# Herbst bound and critical coupling of the spinless Salpeter Coulomb problem

## Premises

A spinless particle of mass $m>0$ moves in the field of a fixed point charge. Units are $\hbar=c=1$, so that masses, momenta and inverse lengths are energies. The spinless Salpeter Hamiltonian is

$$H=\sqrt{p^2+m^2}-\frac{g}{r},\qquad g=Z\alpha>0, \tag{1}$$

where $Z$ is the charge number and $\alpha$ the fine-structure constant. Here $p=|\mathbf p|$, and a function of $p$ acts by multiplication on the momentum wave function

$$\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .$$

A state is called admissible if it is normalised and $\langle p\rangle$ is finite. The ground-state energy $E_0$ is defined as the infimum of $\langle H\rangle$ over all admissible states. It includes the rest energy, so the binding energy is $m-E_0$.

## General statement

**A. Kato inequality.** Every admissible state obeys

$$\Big\langle \frac1r\Big\rangle\le\frac{\pi}{2}\,\langle p\rangle , \tag{2}$$

and the constant $\pi/2$ cannot be lowered.

**B. Critical coupling.** $H$ is bounded below if and only if $g\le g_c$, where $g_c=2/\pi$, or 0.6366.

**C. Herbst bound.** For $g\le g_c$,

$$E_0\ge E_{\mathrm H}=m\sqrt{1-\Big(\frac{\pi g}{2}\Big)^2}. \tag{3}$$

## The one-function model

The model keeps a single spherically symmetric basis function,

$$\psi(\mathbf r)=\frac{u(r)}{\sqrt{4\pi}\,r},\qquad u(r)=N r^{\beta}e^{-\mu r},\qquad N^2=\frac{(2\mu)^{2\beta+1}}{\Gamma(2\beta+1)} . \tag{4}$$

The parameter $\mu>0$ sets the size of the state, and $\beta>0$ sets its shape: $\psi$ behaves as $r^{\beta-1}$ at the origin. In this basis the Hamiltonian is the single number $E(\beta,\mu)=\langle H\rangle$. The model has three properties.

**a. Moments.** The ratio of $\langle p\rangle$ to $\langle 1/r\rangle$ is independent of the size:

$$\Big\langle\frac1r\Big\rangle=\frac{\mu}{\beta},\qquad \langle p\rangle=G(\beta)\,\frac{\mu}{\beta},\qquad G(\beta)=\frac{\Gamma(\beta+2)}{\sqrt\pi\,\Gamma(\beta+\tfrac32)} . \tag{5}$$

**b. Threshold and floor.** At fixed $\beta$, the energy $E(\beta,\mu)$ is bounded below as a function of $\mu$ if and only if $g\le G(\beta)$. In that case it lies above a floor $L(\beta)$:

$$E(\beta,\mu)\ge L(\beta)=m\sqrt{1-\frac{g^2}{G(\beta)^2}} . \tag{6}$$

**c. Limit.** $G(\beta)$ increases strictly with $\beta$ and tends to $2/\pi$ as $\beta\to0$. The threshold of the model therefore tends to the critical coupling, and for $g\le g_c$ its floor tends to the Herbst bound.

## Proof for the model

### Two bounds on the kinetic energy

For $p\ge0$ and $0\le\theta\le\pi/2$,

$$p^2+m^2-(p\sin\theta+m\cos\theta)^2=(p\cos\theta-m\sin\theta)^2\ge0 .$$

Together with $p^2+m^2\le(p+m)^2$ this gives

$$p\sin\theta+m\cos\theta\;\le\;\sqrt{p^2+m^2}\;\le\;p+m . \tag{7}$$

For $\theta<\pi/2$ the left side is the tangent to the dispersion curve at $p=m\tan\theta$. All three members are functions of $p$, so (7) also holds for their expectation values in any admissible state.

### The moments

The integral $\int_0^\infty r^{s-1}e^{-2\mu r}dr=\Gamma(s)/(2\mu)^s$ gives the normalisation in (4) for $s=2\beta+1$. For $s=2\beta$ it gives

$$\Big\langle\frac1r\Big\rangle=2\mu\,\frac{\Gamma(2\beta)}{\Gamma(2\beta+1)}=\frac{\mu}{\beta}.$$

For a spherically symmetric state, the probability density of $p$ on the half-line is $w(p)^2$, where $w$ is the sine transform of $u$. The imaginary part of

$$\int_0^\infty r^\beta e^{-(\mu-ip)r}dr=\frac{\Gamma(\beta+1)}{(\mu-ip)^{\beta+1}}$$

yields, with $p=\mu\tan t$,

$$w(p)=\sqrt{\frac2\pi}\int_0^\infty u(r)\sin pr\,dr=\sqrt{\frac2\pi}\,N\,\Gamma(\beta+1)\,\frac{\sin[(\beta+1)t]}{(p^2+\mu^2)^{(\beta+1)/2}} . \tag{8}$$

The density falls at least as fast as $p^{-2\beta-2}$, so the state is admissible for every $\beta>0$. Changing the variable from $p$ to $t$ gives

$$\langle p\rangle=\frac2\pi N^2\,\Gamma(\beta+1)^2\mu^{-2\beta}K,\qquad K=\int_0^{\pi/2}\sin t\,\cos^{2\beta-1}t\,\sin^2[(\beta+1)t]\,dt .$$

An integration by parts, whose boundary terms vanish for $\beta>0$, turns $K$ into

$$K=\frac{\beta+1}{2\beta}\int_0^{\pi/2}\cos^{2\beta}t\,\sin[(2\beta+2)t]\,dt=\frac{\beta+1}{2\beta(2\beta+1)} .$$

The last step uses the derivative

$$\frac{d}{dt}\Big(\cos^{2\beta+1}t\,\cos[(2\beta+1)t]\Big)=-(2\beta+1)\cos^{2\beta}t\,\sin[(2\beta+2)t].$$

Inserting $N^2$ and $K$,

$$\langle p\rangle=\frac{\mu}{\beta}\,\frac{2^{2\beta+1}\,\Gamma(\beta+1)\,\Gamma(\beta+2)}{\pi\,\Gamma(2\beta+2)} .$$

The duplication formula $\sqrt\pi\,\Gamma(2\beta+2)=2^{2\beta+1}\Gamma(\beta+1)\Gamma(\beta+\tfrac32)$ reduces this to (5), which proves property a.

### Threshold and floor

Let $g\le G(\beta)$, and choose $\sin\theta=g/G(\beta)$. By (5), the potential energy is $-g\langle1/r\rangle=-\langle p\rangle\sin\theta$. It cancels the first term of the lower bound in (7) and leaves

$$E(\beta,\mu)\ge m\cos\theta=L(\beta).$$

Let instead $g>G(\beta)$. The upper bound in (7) gives

$$E(\beta,\mu)\le m+\big[G(\beta)-g\big]\frac{\mu}{\beta}. \tag{9}$$

The right side tends to $-\infty$ as $\mu\to\infty$, that is, as the state shrinks onto the charge. This proves property b. The mass enters (9) as an additive constant, and the threshold is independent of it.

### The limit of small $\beta$

The logarithmic derivative of $G$ is $\Psi(\beta+2)-\Psi(\beta+\tfrac32)$, where $\Psi$ is the digamma function. It is positive because $\Psi$ increases on the positive axis. By continuity,

$$\lim_{\beta\to0}G(\beta)=\frac{\Gamma(2)}{\sqrt\pi\,\Gamma(\tfrac32)}=\frac2\pi ,$$

which proves property c. At fixed $\mu$ both moments in (5) diverge as $1/\beta$. The ratio $2/\pi$ is thus approached by admissible states, while the function with $\beta=0$ is not admissible.

## Proof of the general statement

### Kato inequality

In momentum space the Coulomb term is

$$\Big\langle\frac1r\Big\rangle=\frac1{2\pi^2}\iint\frac{\phi^*(\mathbf p)\,\phi(\mathbf q)}{|\mathbf p-\mathbf q|^2}\,d^3p\,d^3q .$$

The inequality between the geometric and arithmetic means gives

$$2\,|\phi(\mathbf p)|\,|\phi(\mathbf q)|\le\frac{p^2}{q^2}|\phi(\mathbf p)|^2+\frac{q^2}{p^2}|\phi(\mathbf q)|^2 .$$

The kernel is positive and symmetric, so the two terms contribute equally and

$$\Big\langle\frac1r\Big\rangle\le\frac1{2\pi^2}\int d^3p\;p^2|\phi(\mathbf p)|^2\int\frac{d^3q}{q^2\,|\mathbf p-\mathbf q|^2}. \tag{10}$$

After the angular integration, the inner integral becomes, with $x=q/p$,

$$\frac{2\pi}{p}\int_0^\infty\ln\frac{1+x}{|1-x|}\,\frac{dx}{x}=\frac{2\pi}{p}\cdot4\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^3}{p}.$$

Here the substitution $x\to1/x$ maps the range $x>1$ onto $x<1$, where the logarithm is expanded in its power series. Inserting $\pi^3/p$ in (10) gives (2).

The model states have $\langle1/r\rangle/\langle p\rangle=1/G(\beta)$, which comes arbitrarily close to $\pi/2$. Any smaller constant in (2) is violated by one of them. This proves A.

### Herbst bound and critical coupling

For $g\le2/\pi$, choose $\sin\theta=\pi g/2$, so that $m\cos\theta=E_{\mathrm H}$. Then

$$H-E_{\mathrm H}=\Big[\sqrt{p^2+m^2}-p\sin\theta-m\cos\theta\Big]+g\Big[\frac\pi2\,p-\frac1r\Big]. \tag{11}$$

The first bracket has a non-negative expectation value by (7), and the second by (2). This proves C and the sufficiency of $g\le2/\pi$ in B. The first bracket is positive except at no more than one value of $p$, so every admissible state has $\langle H\rangle>E_{\mathrm H}$.

For $g>2/\pi$, property c supplies a $\beta>0$ with $G(\beta)<g$. By (9), the model states of this shape have energies that are unbounded below. This proves the necessity in B.

The model and the general problem thus share one argument. The model uses the ratio $\langle p\rangle/\langle1/r\rangle=G(\beta)$ of one shape. The general proof uses the infimum of that ratio over all admissible states, and the family (4) has the same infimum.

## The model energy for $\beta=1$

For $\beta=1$ the basis function is a pure exponential, $G(1)=8/(3\pi)$, and (8) gives

$$w(p)^2=\frac{32\,\mu^5p^2}{\pi\,(p^2+\mu^2)^4},\qquad\langle p^2\rangle=\mu^2 .$$

The energy is $E(1,\mu)=T(\mu)-g\mu$, with $T=\langle\sqrt{p^2+m^2}\rangle$. To evaluate $T$, put $a=\mu^2$ and take $\mu<m$. The substitution $s=p/\sqrt{p^2+m^2}$ gives

$$J(a)=\int_0^\infty\frac{dp}{(p^2+a)\sqrt{p^2+m^2}}=\int_0^1\frac{ds}{a+(m^2-a)s^2}=\frac{\arccos(\sqrt a/m)}{\sqrt{a(m^2-a)}} .$$

Derivatives of $J$ with respect to $a$ generate the higher powers of $p^2+a$ in the denominator. The decomposition

$$p^2(p^2+m^2)=(p^2+a)^2+(m^2-2a)(p^2+a)-a(m^2-a)$$

therefore gives

$$T=\frac{32\,a^{5/2}}{\pi}\Big[-J'+\frac{m^2-2a}{2}J''+\frac{a(m^2-a)}{6}J'''\Big].$$

With $\mu=m\cos\chi$ and $0<\chi<\pi/2$, this is

$$T=m\,\frac{\sin2\chi\,(3-\sin^22\chi)-6\chi\cos2\chi}{3\pi\sin^5\chi}. \tag{12}$$

In the scaled momentum $k=p/\mu$ the same quantity reads

$$T(\mu)=\frac{32}{\pi}\int_0^\infty\frac{k^2\sqrt{\mu^2k^2+m^2}}{(1+k^2)^4}\,dk .$$

The integrand is strictly convex in $\mu$. A root of $T'(\mu)=g$ is therefore the unique minimum of $E(1,\mu)$, and the energy there is denoted by $E_1$. At $\mu=m$, the substitution $k=\tan t$ gives

$$T(m)=\frac{32m}{\pi}\int_0^{\pi/2}\sin^2t\cos^3t\,dt=\frac{64\,m}{15\pi},\qquad T'(m)=\frac{32}{\pi}\int_0^{\pi/2}\sin^4t\cos^3t\,dt=\frac{64}{35\pi}.$$

Since $T'(0)=0$, the minimum lies in the range of (12) for $g<64/(35\pi)$. At $g=64/(35\pi)$ it lies at $\mu=m$, and

$$E_1=\frac{256}{105\pi}\,m,\qquad L(1)=\frac{\sqrt{649}}{35}\,m,\qquad E_{\mathrm H}=\frac{\sqrt{201}}{35}\,m . \tag{13}$$

An upper bound follows from Jensen's inequality for the concave square root, $T\le\sqrt{\langle p^2\rangle+m^2}=\sqrt{\mu^2+m^2}$. For $g<1$, the minimum of $\sqrt{\mu^2+m^2}-g\mu$ is $U=m\sqrt{1-g^2}$, by the tangent in (7) with $\sin\theta=g$. The model states are admissible, so $E_0\le E_1$. For $g\le2/\pi$ the results combine into

$$E_{\mathrm H}\le E_0\le E_1\le U,\qquad E_{\mathrm H}<L(1)\le E_1 . \tag{14}$$

## Numbers

### Hydrogen

Take $Z=1$ and the electron rest energy, 510.999 keV. The coupling is 0.0072974, which is below $g_c$ by a factor of 87.2. The table lists the threshold of each shape and the largest binding energy that (6) allows for that shape in hydrogen.

| Shape $\beta$ | Threshold $G(\beta)$ | $m-L(\beta)$ in eV |
|---|---|---|
| 1 | 0.8488 | 18.88 |
| 1/2 | 0.7500 | 24.19 |
| 0.1 | 0.6608 | 31.16 |
| 0.01 | 0.6391 | 33.31 |
| limit $\beta\to0$ | 0.6366 | 33.57 |

The last row is the general statement: the critical coupling and $m-E_{\mathrm H}$.

Minimising the energy with (12) gives a decay length $1/\mu$ of 52.91 pm and a binding energy $m-E_1$ of 13.6066 eV. The simpler bound gives $m-U$ as 13.6059 eV. By (14), the binding energy of the Hamiltonian (1) for hydrogen lies between 13.606 eV and 33.58 eV.

To leading order in $g$, $m-U=mg^2/2$ and $m-E_{\mathrm H}=\pi^2mg^2/8$. Their ratio tends to $\pi^2/4$ as $g\to0$, and for hydrogen it is 2.467.

### Stronger coupling

With $g$ treated as a free parameter, (12) and (13) give the following energies. The column $\mu/m$ is the position of the minimum for $\beta=1$.

| $g$ | $\mu/m$ | $E_{\mathrm H}/m$ | $L(1)/m$ | $E_1/m$ | $U/m$ |
|---|---|---|---|---|---|
| 0.2 | 0.215 | 0.9494 | 0.9718 | 0.9792 | 0.9798 |
| 0.35 | 0.425 | 0.8353 | 0.9110 | 0.9321 | 0.9367 |
| 0.5 | 0.738 | 0.6190 | 0.8081 | 0.8467 | 0.8660 |
| $64/(35\pi)$ | 1 | 0.4051 | 0.7279 | 0.7761 | 0.8132 |

In each row $E_0$ lies between $E_{\mathrm H}$ and $E_1$.

The Herbst bound falls to zero with a vertical tangent at $g_c$, the right edge of the plot of energy against coupling, while the upper bound $U$ is still 0.77$\,m$ there. The floors $L(\beta)$ run between the two, and the one for $\beta$ equal to 0.1 stays close to $E_{\mathrm H}$ until $g$ nears $g_c$. The points are the values of $E_1$ from the table; they lie between $L(1)$ and $U$, and the interval from $E_{\mathrm H}$ to $E_1$ that contains $E_0$ widens as $g$ grows.

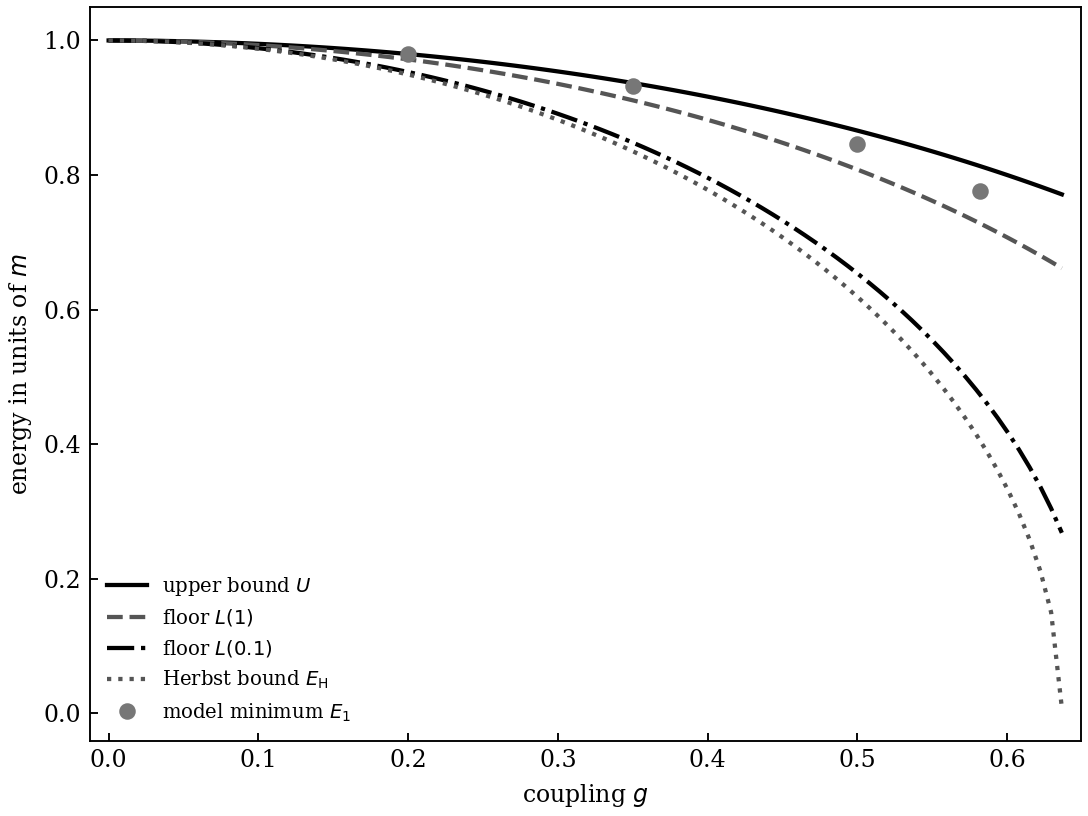

A coupling of 0.7 lies above $g_c$ and below $G(1)$. The pure exponential then keeps an energy of at least 0.566$\,m$ at every size. The shape with $\beta$ equal to 0.1 has its threshold at 0.6608, below this coupling. By (9), its energy is negative once $\mu/m$ exceeds 2.55, and it tends to $-\infty$ as $\mu\to\infty$.